# Office hours: what R_on and C_out cost a class E amplifier

**Student:** A class E transistor is a switch. When it is open it carries no current, and when it is closed it has no voltage. I can make its on-resistance as small as I like by making it wider, so the efficiency should go to one.

**Lecturer:** Widening also adds output capacitance, and the tuning ties that capacitance to the load. Let us state the model and see what survives. I use the angle $\theta=\omega t$ and these premises:

1. A lossless choke feeds a constant current $I_0$ from the supply $V_{dd}$ into the drain node.
2. A series branch carries a purely sinusoidal current at $\omega$ from the drain node to the load. At $\omega$ its impedance is $R+jX$, and $R$ is the load.
3. The transistor is a linear resistance $R_{on}$ for $0<\theta<\pi$ and open for $\pi<\theta<2\pi$. It switches instantly.
4. A constant, lossless capacitance $C$ lies across the transistor at all times. It includes the output capacitance $C_{out}$.
5. $R$ and $X$ are tuned so that the drain voltage $v$ and its slope $dv/d\theta$ are both zero at the end of the open interval.

Efficiency means load power over dc supply power, $\eta=P_{out}/P_{dc}$. Gate drive power is not counted.

## The waveform without resistance

**Student:** You don't know the phase of the load current. How do you start?

**Lecturer:** With two unknown quadrature amplitudes. Write the load current as $I_0(q\cos\theta-p\sin\theta)$. By Kirchhoff's current law, the transistor and $C$ together receive

$$i(\theta)=I_0\,(1+p\sin\theta-q\cos\theta).$$

While the transistor is open, all of this charges the capacitor:

$$\omega C\,\frac{dv}{d\theta}=i(\theta),\qquad \pi<\theta<2\pi .$$

Zero slope at $\theta=2\pi$ requires $1-q=0$, so $q=1$.

Take $R_{on}=0$ first. The voltage then starts the open interval at zero and must end it at zero, so the net charge is zero:

$$\int_\pi^{2\pi}(1+p\sin\theta-\cos\theta)\,d\theta=\pi-2p=0,\qquad p=\frac{\pi}{2}.$$

**Student:** You have two conditions and you fixed two amplitudes. Does a real load exist that produces them?

**Lecturer:** Yes. Divide the phasor of the fundamental drain voltage by the phasor of the load current. The quotient is the required $R+jX$. Its real part is positive because the load receives positive average power, as the power balance below shows.

Integrating from $\theta=\pi$ gives the open-state voltage:

$$v(\theta)=\frac{I_0}{\omega C}\left(\theta-\frac{3\pi}{2}-\frac{\pi}{2}\cos\theta-\sin\theta\right).$$

A choke in periodic steady state has no average voltage across it, so $V_{dd}$ is the average of $v$ over the full period. In the integral over the open interval, the terms $\theta$ and $-3\pi/2$ cancel, the cosine integrates to zero, and $-\sin\theta$ contributes 2. Hence

$$V_{dd}=\frac{1}{2\pi}\,\frac{2I_0}{\omega C}=\frac{I_0}{\pi\omega C},\qquad P_{dc}=I_0V_{dd}=\frac{I_0^2}{\pi\omega C}.$$

**Student:** And the load resistance?

**Lecturer:** With $R_{on}=0$ nothing but the load dissipates, so $P_{out}=P_{dc}$. No capacitor energy is dumped at turn-on either, because $v=0$ there. The squared amplitude of the load current is $I_0^2(p^2+q^2)=I_0^2(1+\pi^2/4)$. Therefore

$$\frac{1}{2}I_0^2\left(1+\frac{\pi^2}{4}\right)R=\frac{I_0^2}{\pi\omega C}
\quad\Longrightarrow\quad
R=\frac{8}{\pi(\pi^2+4)\,\omega C}.$$

So $R$ and $C$ are not independent. At a given frequency, choosing one fixes the other.

## The conduction loss

**Student:** Now add the resistance. The average transistor current is $I_0$, so the loss is $R_{on}I_0^2$.

**Lecturer:** The dissipation in a resistor follows the mean square of the current, not the square of its mean. To first order in $R_{on}$ I use the current just found; you may challenge that step in a moment. During the closed interval the transistor carries $I_0(1+\frac{\pi}{2}\sin\theta-\cos\theta)$. Square the bracket and integrate term by term over $0<\theta<\pi$:

- the 1 gives $\pi$;
- the squared sine term gives $\pi^3/8$;
- the squared cosine gives $\pi/2$;
- the product of 1 and the sine term gives $2\pi$;
- the two products containing a single cosine give zero.

The sum is $7\pi/2+\pi^3/8$. Dividing by the full period $2\pi$ gives the mean square current:

$$\overline{i^2}=I_0^2\,\frac{\pi^2+28}{16},\qquad P_{loss}=R_{on}I_0^2\,\frac{\pi^2+28}{16}.$$

The factor multiplying your estimate is 2.37.

Divide by $P_{dc}=I_0^2/(\pi\omega C)$:

$$\frac{P_{loss}}{P_{dc}}=\frac{\pi(\pi^2+28)}{16}\,\omega R_{on}C .$$

Then replace $\omega C$ by $8/[\pi(\pi^2+4)R]$:

$$\frac{P_{loss}}{P_{dc}}=\frac{\pi^2+28}{2(\pi^2+4)}\,\frac{R_{on}}{R}.$$

The coefficient of $\omega R_{on}C$ is 7.44, and that of $R_{on}/R$ is 1.365. These are two forms of one result.

## The challenge: is the ideal current allowed?

**Student:** I do challenge it. With resistance, the voltage at the end of the closed interval isn't zero. The capacitor takes some current while the transistor conducts. Your $p$ must change too.

**Lecturer:** All three are true, so let us solve the circuit with $R_{on}$ in place. Define

$$\varepsilon=\omega R_{on}C,\qquad v=R_{on}I_0\,u(\theta)\quad(0<\theta<\pi).$$

Here $I_0u$ is the current through the resistance. The slope condition is unchanged, so $q=1$ still holds. Because $v$ is zero at turn-on, Kirchhoff's law for the closed state reads

$$\varepsilon u'+u=1+p\sin\theta-\cos\theta,\qquad u(0)=0 .$$

Its solution is

$$u=1+\frac{p(\sin\theta-\varepsilon\cos\theta)-\cos\theta-\varepsilon\sin\theta}{1+\varepsilon^2}
+\frac{\varepsilon(p-\varepsilon)}{1+\varepsilon^2}\,e^{-\theta/\varepsilon}.$$

The fraction with the sines and cosines, together with the 1, reproduces the right-hand side. The exponential solves the homogeneous equation, and its coefficient makes $u(0)=0$.

The open interval now begins at the voltage $R_{on}I_0u(\pi)$. Zero voltage at its end requires

$$\varepsilon u(\pi)+\pi-2p=0 .$$

Inserting $u(\pi)$ and solving this linear equation for $p$ gives

$$p=\frac{\pi(1+\varepsilon^2)+2\varepsilon+\varepsilon^3(1-e^{-\pi/\varepsilon})}{2+\varepsilon^2(1-e^{-\pi/\varepsilon})}.$$

**Student:** So $p$ tends to $\pi/2$ when $\varepsilon$ tends to zero. What about that exponential? It changes very fast.

**Lecturer:** It changes fast, but its coefficient carries a factor $\varepsilon$, and the exponential itself lies between 0 and 1. Every other difference between $u$ and $1+\frac{\pi}{2}\sin\theta-\cos\theta$ also vanishes at least as fast as a constant times $\varepsilon$, uniformly over the closed interval. That justifies using the ideal current in the mean square.

**Student:** You also used the ideal supply voltage.

**Lecturer:** Then let us average the actual voltage. Integrate the closed-state equation from 0 to $\pi$:

$$\varepsilon u(\pi)+\int_0^\pi u\,d\theta=\pi+2p .$$

With $\varepsilon u(\pi)=2p-\pi$ this gives $\int_0^\pi u\,d\theta=2\pi$. The average current through the transistor is therefore $I_0$, as charge balance on the capacitor demands.

In the open interval,

$$\frac{\omega C\,v}{I_0}=2p-\pi+(\theta-\pi)-p(1+\cos\theta)-\sin\theta .$$

Its integral from $\pi$ to $2\pi$ is $\pi(2p-\pi)+\pi^2/2-\pi p+2$, which equals $2+\pi(p-\pi/2)$. The closed interval adds $\varepsilon\int_0^\pi u\,d\theta=2\pi\varepsilon$. Thus

$$V_{dd}=\frac{I_0}{2\pi\omega C}\,D,\qquad D=2+2\pi\varepsilon+\pi\left(p-\frac{\pi}{2}\right).$$

The loss is $P_{loss}=\dfrac{R_{on}I_0^2}{2\pi}\displaystyle\int_0^\pi u^2d\theta$. Dividing by $I_0V_{dd}$ yields the loss fraction for finite resistance:

$$\lambda(\varepsilon)=\frac{\varepsilon}{D}\int_0^\pi u^2\,d\theta .$$

As $\varepsilon\to0$, $D\to2$ and the integral tends to $7\pi/2+\pi^3/8$. So

$$\lim_{\varepsilon\to0}\frac{\lambda}{\varepsilon}=\frac{1}{2}\left(\frac{7\pi}{2}+\frac{\pi^3}{8}\right)=\frac{\pi(\pi^2+28)}{16}.$$

This is the earlier coefficient, now derived with the resistance in the circuit.

**Student:** Could there be an extra loss at the switching instants?

**Lecturer:** Not in this model. At turn-on the capacitor is empty. At turn-off its voltage is continuous and the current passes from the resistance to the capacitor at once. Over a period, neither the capacitor nor any reactance gains energy. The power balance is therefore

$$P_{dc}=P_{out}+P_{loss},\qquad \eta=1-\lambda .$$

## Why width drops out

**Student:** Fine, but look at $R_{on}/R$. I keep the load $R$, widen the transistor, and the loss falls.

**Lecturer:** It does fall while part of $C$ is an external capacitor. Let the gate width be $W$, with

$$R_{on}=\frac{r_w}{W},\qquad C_{out}=c_wW .$$

Keeping $R$ at a fixed frequency keeps the total $C$. To first order,

$$1-\eta=\frac{\pi(\pi^2+28)}{16}\,\frac{\omega r_wC}{W}.$$

As you widen the transistor, you remove external capacitance to hold $C$ constant. You can continue until $c_wW=C$, when none is left. At that width,

$$\boxed{\;\eta\simeq1-\frac{\pi(\pi^2+28)}{16}\,\omega R_{on}C_{out}
=1-\frac{\pi(\pi^2+28)}{16}\,\omega r_wc_w\;}$$

**Student:** And if I widen it further?

**Lecturer:** Then $C_{out}$ exceeds the capacitance your load permits. Premise 5 forces you to retune to a smaller $R$. $R_{on}$ and $R$ both scale as $1/W$, so their ratio stays put and the loss fraction with it.

**Student:** Then what if I go the other way: half the width, with a capacitor to make up the difference?

**Lecturer:** $R_{on}$ doubles at the same $C$, so the first-order loss fraction doubles. In general $C\ge C_{out}$, and the first-order loss is proportional to $R_{on}C$. The boxed expression is thus the smallest first-order loss this circuit allows for a given product $r_wc_w$.

**Student:** So what does width buy me?

**Lecturer:** Power. Eliminating $I_0$ from the lossless relations gives

$$P_{dc}=\pi\omega C\,V_{dd}^2 .$$

With $C=C_{out}$ this is proportional to $W$ at a fixed supply voltage and frequency.

## A GaAs pHEMT switch at 10 GHz

**Student:** Put numbers in, with two widths, so I can see the cancellation.

**Lecturer:** Take a model GaAs pHEMT with an assumed on-resistance of $r_w=$ 1.0 Ω mm and an assumed output capacitance of $c_w=$ 0.3 pF/mm. The transistor supplies all of $C$, and the supply is 3 V. The load and dc power below come from the lossless relations for $R$ and $P_{dc}$; the loss fraction is the first-order one, computed from $R_{on}/R$.

| Quantity | Narrow switch | Wide switch |
|---|---:|---:|
| Gate width (mm) | 0.25 | 0.5 |
| $R_{on}$ (Ω) | 4 | 2 |
| $C_{out}$ (pF) | 0.0750 | 0.150 |
| Load $R$ (Ω) | 39.0 | 19.5 |
| Dc power (mW) | 133 | 266 |
| Loss fraction (%) | 14.0 | 14.0 |

**Student:** The load halves, the power doubles, and the loss fraction doesn't move. What is the efficiency?

**Lecturer:** For both widths $\varepsilon=\omega r_wc_w=$ 0.0188. The first-order law gives

$$\eta\simeq1-\frac{\pi(\pi^2+28)}{16}\,\varepsilon,$$

which is 86.0 %.

**Student:** And without the expansion?

**Lecturer:** Insert the same $\varepsilon$ into $p$, $u$ and $D$, and integrate $u^2$. The result is $\eta=1-\lambda=$ 87.1 %, higher than the first-order value by 1.07 percentage points. This too is the same for both widths, since $\lambda$ depends on the transistor through $\varepsilon$ alone. These efficiencies belong to the model switch with the assumed $r_w$ and $c_w$. To raise them at this frequency within the model, reduce the product $r_wc_w$; changing the width leaves it as it was.

The first-order line stays close to the full result at low frequency and falls increasingly below it as the frequency rises. Both curves show the efficiency against frequency for fixed $r_w=$ 1.0 Ω mm and $c_w=$ 0.3 pF/mm, with the transistor supplying all of $C$ and the load retuned at each frequency. The vertical line marks the 10 GHz of our example.

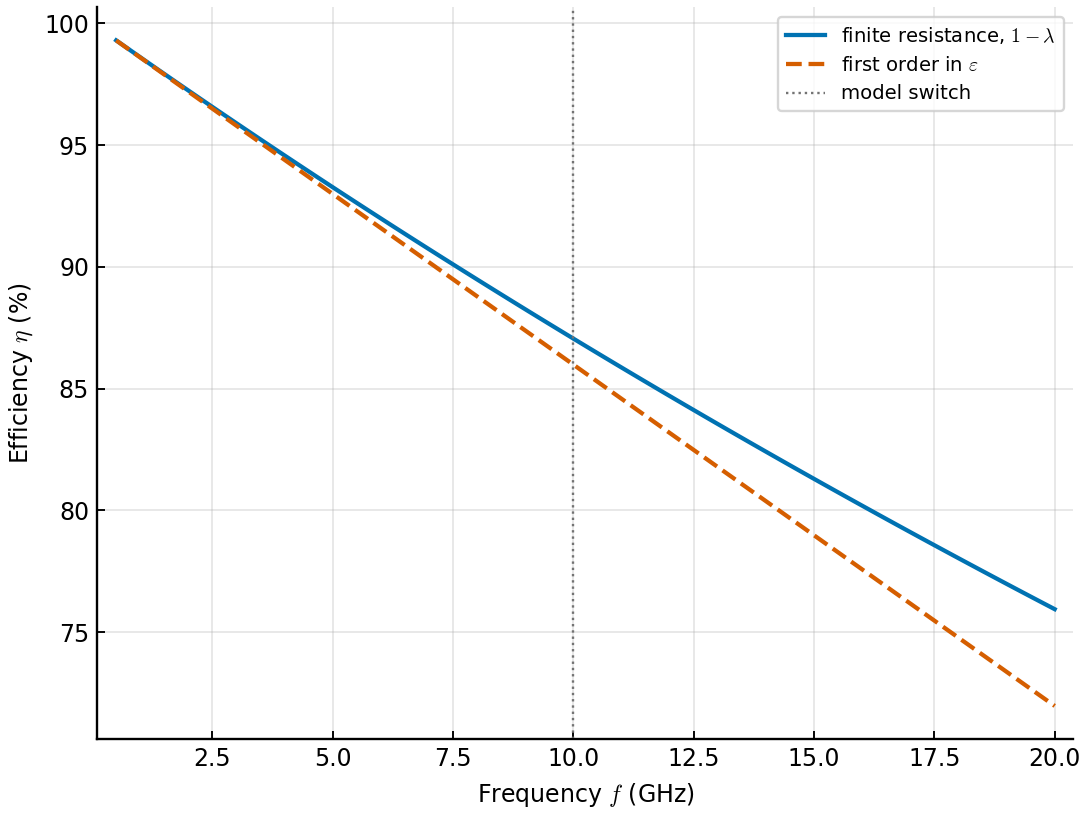

